# The ring correlation energy of the relativistic electron gas

**Conventions.** Units are $\hbar=c=1$, with Heaviside–Lorentz charge, $e^2=4\pi\alpha$. Electrons of mass $m$ fill a Fermi sphere at zero temperature. A rigid uniform background cancels the direct Coulomb energy. The Fermi momentum $k$ fixes

$$n=\frac{k^3}{3\pi^2},\qquad E_F=\sqrt{k^2+m^2},\qquad v=\frac{k}{E_F}.$$

The chemical potential $\mu$ includes the rest mass and equals $E_F$ in the free gas. The pressure $P$ and the energy density $\mathcal E$ are measured from the vacuum, and $\epsilon=\mathcal E/n$ is an energy per electron. Mass and charge are renormalised. In formulas for $m/\mu\to0$, $\alpha$ is the coupling at the scale $\mu$; at fixed $k/m$ it is the coupling at zero momentum. The coupling is weak, $\alpha/v\ll1$. The symbol $O(\alpha^2)$ denotes a remainder that stays bounded after division by $\alpha^2$, so it excludes $\alpha^2\ln\alpha$.

## Problem 1. Pressure at fixed μ, energy at fixed n

(a) Find the free pressure for $m=0$, and the density of states at the Fermi surface for any $m$.

(b) Let $\mathcal E=\mathcal E_0+\mathcal E_1+\mathcal E_2$, where $\mathcal E_1$ is of order $\alpha$ and $\mathcal E_2$ collects the orders $\alpha^2\ln\alpha$ and $\alpha^2$. Find $P(\mu)$ to the same order.

**Solution.** (a) Each occupied state adds $\mu-E_p$ to the product of pressure and volume. With two spin states and $E_p=p$,

$$P_0=\frac1{\pi^2}\int_0^\mu p^2(\mu-p)\,dp=\frac{\mu^4}{12\pi^2}.\tag{1}$$

For any mass $dE_F/dk=v$, so the density of states per volume is

$$N_F=\frac{dn}{dE_F}=\frac{k^2}{\pi^2v}=\frac{kE_F}{\pi^2}.$$

(b) The pressure is the Legendre transform $P(\mu)=\max_n[\mu n-\mathcal E(n)]$. Put $n=n_0+\delta n$, with $n_0$ the free density at this $\mu$, so that $\mathcal E_0'(n_0)=\mu$. Through second order,

$$\mu n-\mathcal E=P_0-\mathcal E_1-\mathcal E_2-\mathcal E_1'\,\delta n-\tfrac12\mathcal E_0''\,\delta n^2 .$$

The maximum lies at $\delta n=-\mathcal E_1'/\mathcal E_0''$, and $\mathcal E_0''=1/N_F$. Hence

$$P=P_0-\mathcal E_1-\mathcal E_2+\tfrac12N_F\,(\mathcal E_1')^2,\tag{2}$$

with the right side taken at $n_0$. The last term is of order $\alpha^2$ and has no logarithm of $\alpha$. The terms in $\alpha$ and in $\alpha^2\ln\alpha$ therefore pass between $P(\mu)$ and $\mathcal E(n)$ by a change of sign.

## Problem 2. The first-order term

Compute the exchange energy from one-photon exchange between occupied states, for $m/k\to0$. Use the metric $(+,-,-,-)$ and the Feynman gauge.

**Solution.** Two electrons with on-shell four-momenta $p$ and $p'$ exchange a photon with

$$-(p-p')^2=2(p\cdot p'-m^2).$$

The spin sum of the two exchange currents is the Dirac trace

$$\mathrm{tr}\,[(\gamma\cdot p+m)\gamma^\nu(\gamma\cdot p'+m)\gamma_\nu]=16m^2-8\,p\cdot p'.$$

Include a minus sign for fermion exchange, a factor $\frac12$ for pairs, and the invariant measure $d\Gamma=d^3p/[(2\pi)^3\,2E_p]$ over the Fermi sphere:

$$\mathcal E_1=-\frac{e^2}{2}\int d\Gamma\,d\Gamma'\,\frac{16m^2-8\,p\cdot p'}{2(p\cdot p'-m^2)}=2e^2\int d\Gamma\,d\Gamma'\left[1-\frac{m^2}{p\cdot p'-m^2}\right].$$

For $m=0$ the bracket is 1 and the integrals factorise, each giving $\int d\Gamma=k^2/(8\pi^2)$. Thus

$$\mathcal E_1=\frac{\alpha k^4}{8\pi^3},\qquad P_1=-\frac{\alpha\mu^4}{8\pi^3}=-\frac{3\alpha}{2\pi}P_0,\tag{3}$$

where the second equation uses (1) and (2). Exchange raises the energy of the massless gas and lowers its pressure at fixed $\mu$.

## Problem 3. Response to soft fields

Take fields proportional to $e^{\omega t+i\mathbf q\cdot\mathbf r}$ with $\omega>0$, so that $\omega$ is an imaginary frequency. For $q,\omega\ll k$ the gas obeys the collisionless kinetic equation. Find the factors $1+z_L$ and $1+z_T$ by which the gas multiplies the longitudinal and transverse Maxwell operators, for any $v$.

**Solution.** The equilibrium distribution $f_0$ has $\partial f_0/\partial\mathbf p=-\mathbf v_p\,\delta(E_p-\mu)$, with $\mathbf v_p=\mathbf p/E_p$. The magnetic force is perpendicular to $\mathbf v_p$ and drops out of the linearised equation. For charge $-e$,

$$(\omega+i\mathbf q\cdot\mathbf v_p)\,\delta f=-e\,\mathbf v_p\cdot\mathbf E\;\delta(E_p-\mu).$$

The current is an average over the directions on the Fermi surface:

$$\mathbf j=m_D^2\left\langle\frac{\mathbf v_p\,(\mathbf v_p\cdot\mathbf E)}{\omega+i\mathbf q\cdot\mathbf v_p}\right\rangle,\qquad m_D^2=e^2N_F=\frac{4\alpha kE_F}{\pi}=\frac{4\alpha k^2}{\pi v}.\tag{4}$$

This defines the Debye mass $m_D$. Let $u$ be the cosine of the angle between $\mathbf v_p$ and $\mathbf q$. The squared velocity component along $\mathbf q$ is $v^2u^2$. Along one transverse axis its azimuthal average is $v^2(1-u^2)/2$. The parts odd in $u$ cancel. With $x=\omega/(vq)$ the two conductivities are

$$\frac{\sigma_L}{\omega}=\frac{m_D^2}{q^2}R(x),\qquad \omega\sigma_T=\frac{m_D^2v^2}{2}S(x),$$

where

$$R(x)=\int_0^1\frac{u^2\,du}{u^2+x^2}=1-x\arctan\frac1x,\tag{5}$$

$$S(x)=\int_0^1\frac{(1-u^2)\,x^2\,du}{u^2+x^2}=1-(1+x^2)R(x).\tag{6}$$

A longitudinal field has no curl, so Ampère's law contains the combination $\omega\mathbf E+\mathbf j=\omega(1+\sigma_L/\omega)\mathbf E$. A transverse field has $\mathbf E=-\omega\mathbf A$, and its wave operator becomes $Q^2+\omega\sigma_T$, with $Q^2=\omega^2+q^2$. Therefore

$$z_L=\frac{m_D^2}{q^2}R(x),\qquad z_T=\frac{m_D^2v^2}{2Q^2}S(x).\tag{7}$$

Both are extended to negative $\omega$ as even functions. The integrals (5) and (6) give the bounds

$$0\le R\le\min\left(1,\frac1{3x^2}\right),\qquad 0\le S\le\frac23 .$$

Since $R(0)=1$ and $S(0)=0$, a static electric field is screened over the length $1/m_D$, while a static magnetic field is unscreened in this response.

## Problem 4. The ring sum and its logarithm

The Gaussian integral over the photon field, with one longitudinal and two transverse components, gives the ring pressure

$$P_{\rm ring}=-\frac12\int\frac{d\omega\,d^3q}{(2\pi)^4}\Big\{\ln(1+z_L)-z_L+2\,[\ln(1+z_T)-z_T]\Big\}.\tag{8}$$

The terms linear in $z$ are subtracted because they belong to the first order, counted in Problem 2. Call $Q<\Lambda=\lambda k$ the soft region, with a small number $\lambda$ held fixed as $\alpha\to0$. Take as a premise that the contributions of order $\alpha^2$ other than the soft rings built from (7) are finite after renormalisation, and remain so for $m\to0$ with the coupling taken at the scale $\mu$.

Show that the expansion of (8) in $\alpha$ fails at small $Q$, and extract the term in $\alpha^2\ln\alpha$.

**Solution.** Introduce polar coordinates $\omega=Q\cos\theta$, $q=Q\sin\theta$. Then

$$d\omega\,d^3q=4\pi Q^3\sin^2\theta\,dQ\,d\theta,\qquad vx=|\cot\theta|,$$

with $0<\theta<\pi$. Both responses take the form $z_i=m_D^2F_i(\theta)/Q^2$, where

$$F_L=(1+v^2x^2)\,R(x),\qquad F_T=\tfrac12v^2S(x).\tag{9}$$

By the bounds of Problem 3, both $F_i$ are bounded and non-negative.

The term $z^2$ in (8) has the radial integral $m_D^4\int dQ/Q$, which diverges at $Q=0$. Higher powers of $z$ diverge more strongly. The logarithm must therefore be integrated unexpanded. Put $A=m_D^2F_i$, substitute $t=Q^2$ and integrate by parts:

$$G(A)=\int_0^\Lambda Q^3\left[\ln\left(1+\frac A{Q^2}\right)-\frac A{Q^2}\right]dQ=\frac14\left[\Lambda^4\ln\left(1+\frac A{\Lambda^2}\right)-A\Lambda^2-A^2\ln\left(1+\frac{\Lambda^2}A\right)\right].$$

For $m_D\ll\Lambda$ the terms in $A\Lambda^2$ cancel, leaving

$$G(A)=\frac{A^2}{4}\left[\ln\frac A{\Lambda^2}-\frac12\right]+O\!\left(\frac{A^3}{\Lambda^2}\right).\tag{10}$$

The soft part of (8) is

$$P_{\rm soft}=-\frac1{8\pi^3}\int_0^\pi\sin^2\theta\,\big[G(m_D^2F_L)+2G(m_D^2F_T)\big]\,d\theta .$$

By (4) the logarithm in (10) splits as

$$\ln\frac A{\Lambda^2}=\ell+\ln\frac{4F_i}{\lambda^2},\qquad \ell=\ln\frac{\alpha}{\pi v}.$$

The second piece is independent of $\alpha$. Its angular integral converges, because $F^2\ln F$ is bounded even where $F_T$ vanishes. It joins the $O(\alpha^2)$ remainder, as do the contributions covered by the premise. Hence

$$P_{\rm ring}=-\frac{m_D^4}{32\pi^3}\,(I_L+I_T)\,\ell+O(\alpha^2),\tag{11}$$

$$I_L=\int_0^\pi F_L^2\sin^2\theta\,d\theta,\qquad I_T=2\int_0^\pi F_T^2\sin^2\theta\,d\theta .$$

The coefficient of $\ell$ does not depend on $\lambda$. A constant factor in the argument of $\ell$ can be moved into the remainder; the choice $\alpha/(\pi v)$ is the convention from here on.

## Problem 5. The angular integrals

Evaluate $I_L$ for any $v$. Reduce $I_T$ to one integral, bound it, and evaluate it at $v=1$.

**Solution.** The two halves of the range of $\theta$ contribute equally. On each, $\sin^2\theta\,|d\theta|=v\,dx/(1+v^2x^2)^2$. With (9),

$$I_L=2v\int_0^\infty R^2\,dx,\qquad I_T=vJ(v),\qquad J(v)=\int_0^\infty\frac{v^4S^2\,dx}{(1+v^2x^2)^2}.\tag{12}$$

*Longitudinal part.* Insert the integral form of (5) twice and use

$$\int_0^\infty\frac{dx}{(x^2+u^2)(x^2+w^2)}=\frac{\pi}{2uw(u+w)}.$$

The resulting integrand is symmetric in $u$ and $w$. Take twice the triangle $w<u$ and put $w=tu$:

$$\int_0^\infty R^2dx=\frac\pi2\int_0^1\!\!\int_0^1\frac{uw\,du\,dw}{u+w}=\pi\int_0^1u^2du\int_0^1\frac{t\,dt}{1+t}=\frac\pi3(1-\ln2).$$

Therefore

$$I_L=\frac{2\pi}{3}(1-\ln2)\,v.\tag{13}$$

*Transverse part.* The integrand of $J$ equals $S^2/(x^2+v^{-2})^2$, so $J$ increases with $v$. The bound $S\le\frac23$ gives

$$0\le J(v)\le\frac{\pi v^3}{9}.\tag{14}$$

At $v=1$, equation (6) turns the integrand into $[1/(1+x^2)-R]^2$. The cross term follows from the same $x$ integral with $w=1$:

$$\int_0^\infty\frac{R\,dx}{1+x^2}=\frac\pi2\int_0^1\frac{u\,du}{1+u}=\frac\pi2(1-\ln2).$$

With $\int_0^\infty dx/(1+x^2)^2=\pi/4$,

$$J(1)=\frac\pi4-\pi(1-\ln2)+\frac\pi3(1-\ln2)=\frac\pi4-\frac{2\pi}3(1-\ln2).$$

The terms in $\ln2$ cancel in the sum:

$$I_L+I_T=\frac\pi4\qquad(v=1).\tag{15}$$

The longitudinal rings supply the fraction $\frac83(1-\ln2)$ of the logarithm, or 81.8 %. The transverse rings supply the other 18.2 %.

## Problem 6. The pressure for μ ≫ m

(a) Assemble $P(\mu)$ and $\mathcal E(n)$ in the limit $m/\mu\to0$.

(b) Rewrite the pressure in terms of the coupling $\alpha_0$ at zero momentum.

**Solution.** (a) Here $v=1$ and $m_D^2=4\alpha\mu^2/\pi$. Equations (11) and (15) give the logarithmic term

$$P_{\log}=-\frac{m_D^4}{128\pi^2}\ln\frac\alpha\pi=-\frac{\mu^4}{8\pi^2}\left(\frac\alpha\pi\right)^2\ln\frac\alpha\pi .$$

Adding (1) and (3),

$$\boxed{P=\frac{\mu^4}{12\pi^2}\left[1-\frac{3\alpha}{2\pi}-\frac32\left(\frac\alpha\pi\right)^2\ln\frac\alpha\pi+O(\alpha^2)\right]}\tag{16}$$

This holds at zero temperature, for $m/\mu\to0$ and $\alpha\ll1$, under the premise of Problem 4. By (2), the energy density at fixed $n$ is

$$\mathcal E=\frac{k^4}{4\pi^2}\left[1+\frac\alpha{2\pi}+\frac12\left(\frac\alpha\pi\right)^2\ln\frac\alpha\pi+O(\alpha^2)\right].\tag{17}$$

Since $\ln(\alpha/\pi)<0$, the logarithmic term raises the pressure and lowers the energy, opposite to exchange. For $1/\alpha$ = 137.04, the second and third terms in the bracket of (16) are −0.00348 and 4.91 × 10⁻⁵.

(b) For $\mu\gg m$ and $\alpha_0\ln(\mu/m)\ll1$, the one-loop running of the charge is

$$\alpha=\alpha_0\left[1+\frac{2\alpha_0}{3\pi}\ln\frac\mu m+O(\alpha_0)\right].$$

Inserted in the exchange term, it turns the bracket of (16) into

$$1-\frac{3\alpha_0}{2\pi}-\frac32\left(\frac{\alpha_0}\pi\right)^2\ln\frac{\alpha_0}\pi-\left(\frac{\alpha_0}\pi\right)^2\ln\frac\mu m+O(\alpha_0^2).$$

The coefficient of the logarithm of the coupling is unchanged. Taking the coupling at the scale $\mu$ absorbs the logarithm of the mass.

## Problem 7. Correlation energy and potential for α ≪ v

Define $\epsilon_c$ as the logarithmic term of the energy per electron. Find it for any $v$, take both limits, and derive the potential $V_c=d(n\epsilon_c)/dn$ at fixed $\alpha$.

**Solution.** By (2), $n\epsilon_c$ is minus the logarithmic term of (11). Insert $m_D^4=16\alpha^2k^2E_F^2/\pi^2$, use (12) and (13), and divide by $n=k^3/(3\pi^2)$:

$$\epsilon_c=\alpha^2E_F\,C(v)\ln\frac{\alpha}{\pi v},\qquad C(v)=\frac{1-\ln2}{\pi^2}+\frac{3J(v)}{2\pi^3}.\tag{18}$$

The first term of $C$ is longitudinal and the second transverse. By Problem 5, $C$ increases from $C(0)=(1-\ln2)/\pi^2$ = 0.0311 to $C(1)=3/(8\pi^2)$ = 0.0380.

For $k\gg m$, $E_F\to k$ and $v\to1$, which reproduces the last explicit term of (17):

$$\epsilon_c^{\rm UR}=\frac{3\alpha^2k}{8\pi^2}\ln\frac\alpha\pi .\tag{19}$$

For $\alpha\ll v\ll1$, $E_F\to m$, and (14) removes the transverse part:

$$\epsilon_c^{\rm NR}=\alpha^2m\,\frac{1-\ln2}{\pi^2}\ln\frac{\alpha m}{\pi k}.\tag{20}$$

The energy $\alpha^2m$ is one hartree, and $a_0=1/(\alpha m)$ is the Bohr radius. Define $r_s$ by $1/n=\frac43\pi(r_sa_0)^3$. Then $\alpha m/k$ is proportional to $r_s$, and (20) is the Gell-Mann–Brueckner term $[(1-\ln2)/\pi^2]\ln r_s$ hartree, up to a constant.

The ratio $k/m$ is varied in the figure, which compares $-\epsilon_c$ from (18) with the limiting forms (19) and (20) at fixed $1/\alpha$ = 137.04. The magnitude of $\epsilon_c$ grows only logarithmically for $k\ll m$ and becomes linear in $k$ for $k\gg m$. The two limiting forms cross near $k/m$ = 0.8, where each falls short of (18) in magnitude by about 23 %.

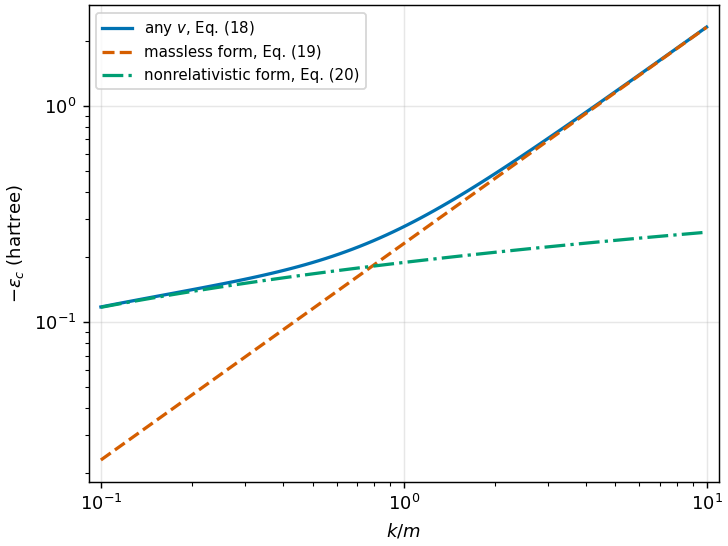

For the potential use $n\,d/dn=\frac13k\,d/dk$, together with

$$k\frac{dE_F}{dk}=v^2E_F,\qquad k\frac{dv}{dk}=v(1-v^2),\qquad v\frac{d\ell}{dv}=-1 .$$

Differentiating (18) gives

$$V_c=\epsilon_c\left[1+\frac{v^2}3+\frac{1-v^2}3\left(\frac{vC'}{C}-\frac1\ell\right)\right],\qquad vC'=\frac6{\pi^3}\int_0^\infty\frac{v^4S^2\,dx}{(1+v^2x^2)^3}.\tag{21}$$

At $v=1$ this reduces to $V_c=\frac43\epsilon_c^{\rm UR}$, proportional to $n^{1/3}$.

## Problem 8. Local-density correlation near a lead nucleus

The relativistic local-density approximation (LDA) assigns to a density $n(r)$ the correlation energy $E_c=\int n\,\epsilon_c(n)\,d^3r$. Take $\epsilon_c$ from (18), with the coupling at zero momentum.

Model the K shell of lead, $Z$ = 82, by two electrons in the Dirac $1s$ state of a point charge, without screening and without other shells. Their density is proportional to $r^{2s-2}e^{-2Zr/a_0}$, with $s=\sqrt{1-(Z\alpha)^2}$. Use it outside an assumed nuclear radius $r_N$ = 7 fm. All results below belong to this model.

(a) Find the local ratio $\beta=k/m$, and check the weak-coupling condition out to $r_{\max}$ = 2000 fm.

(b) Tabulate $\epsilon_c$ and its limiting forms (19) and (20). Find $V_c$ at $r_N$.

(c) Bound the correlation energy of the region $r_N<r<r_{\max}$.

**Solution.** (a) Put $y=2Zr/a_0$. Normalisation to two electrons over all space gives

$$n=\left(\frac{2Z}{a_0}\right)^3\frac{y^{2s-2}e^{-y}}{2\pi\,\Gamma(2s+1)},$$

with $s$ = 0.801. From $k=(3\pi^2n)^{1/3}$ and $1/a_0=\alpha m$,

$$\beta=2Z\alpha\left[\frac{3\pi\,y^{2s-2}e^{-y}}{2\,\Gamma(2s+1)}\right]^{1/3},\qquad v=\frac{\beta}{\sqrt{1+\beta^2}},\qquad E_F=m\sqrt{1+\beta^2}.$$

Since $s<1$, $\beta$ decreases outward. At $r_N$ the density is 2.20 × 10⁶ electrons per $a_0^3$ and $\beta$ = 2.94. The Fermi momentum exceeds $m$ out to $r$ = 502 fm.

The expansion parameter $m_D^2/k^2=4\alpha/(\pi v)$ increases outward, from 0.00982 at $r_N$ to 0.0533 at $r_{\max}$. It is below one tenth throughout the region, and $\ell$ is negative there.

(b) Evaluate $J(v)$ in (12) by quadrature. Energies are in hartree, and the transverse share is $1-C(0)/C(v)$.

| $r$ (fm) | $\beta$ | $v$ | transverse share (%) | $\epsilon_c$ | $\epsilon_c^{\rm UR}$ | $\epsilon_c^{\rm NR}$ |
|---|---|---|---|---|---|---|
| 7 | 2.94 | 0.947 | 16.4 | −0.693 | −0.677 | −0.222 |
| 50 | 2.16 | 0.908 | 15.1 | −0.521 | −0.499 | −0.213 |
| 200 | 1.54 | 0.839 | 12.8 | −0.386 | −0.355 | −0.202 |
| 700 | 0.779 | 0.615 | 6.4 | −0.235 | −0.180 | −0.181 |
| 2000 | 0.177 | 0.174 | 0.2 | −0.137 | −0.0408 | −0.135 |

At $r_N$ the massless form (19) differs from (18) by 2.4 %, whereas $\epsilon_c$ is 3.12 times the nonrelativistic form (20). At $r_{\max}$ the roles are reversed: $\epsilon_c/\epsilon_c^{\rm NR}$ = 1.01 and $\epsilon_c/\epsilon_c^{\rm UR}$ = 3.35.

Equation (21) gives $V_c$ = −0.913 hartree at $r_N$. The massless limit $\frac43\epsilon_c^{\rm UR}$ gives −0.902 hartree.

These values refer to the convention for $\ell$ fixed in Problem 4. At $r_N$, $\ell$ = −6.01, so moving one unit of $\ell$ into the $O(\alpha^2)$ remainder changes $\epsilon_c$ by 17 %.

(c) In the variable $y$,

$$E_c=\frac{2}{\Gamma(2s+1)}\int_{y(r_N)}^{y(r_{\max})}y^{2s}e^{-y}\,\epsilon_c\,dy .$$

Replacing $\epsilon_c$ by 1 shows that the region holds 1.93 electrons. Replacing $C(v)$ by $C(0)$ gives the longitudinal part, $E_L$ = −0.441 hartree. Because $\ell<0$ and $C(0)\le C(v)\le C(1)$,

$$\frac{3}{8(1-\ln2)}\,E_L\le E_c\le E_L .$$

The logarithmic correlation energy of the region thus lies between −0.538 and −0.441 hartree. The nonrelativistic form (20), integrated over the same density, gives −0.345 hartree. In this model, the relativistic ring term increases the magnitude of the logarithmic LDA correlation energy by a factor between 1.28 and 1.56.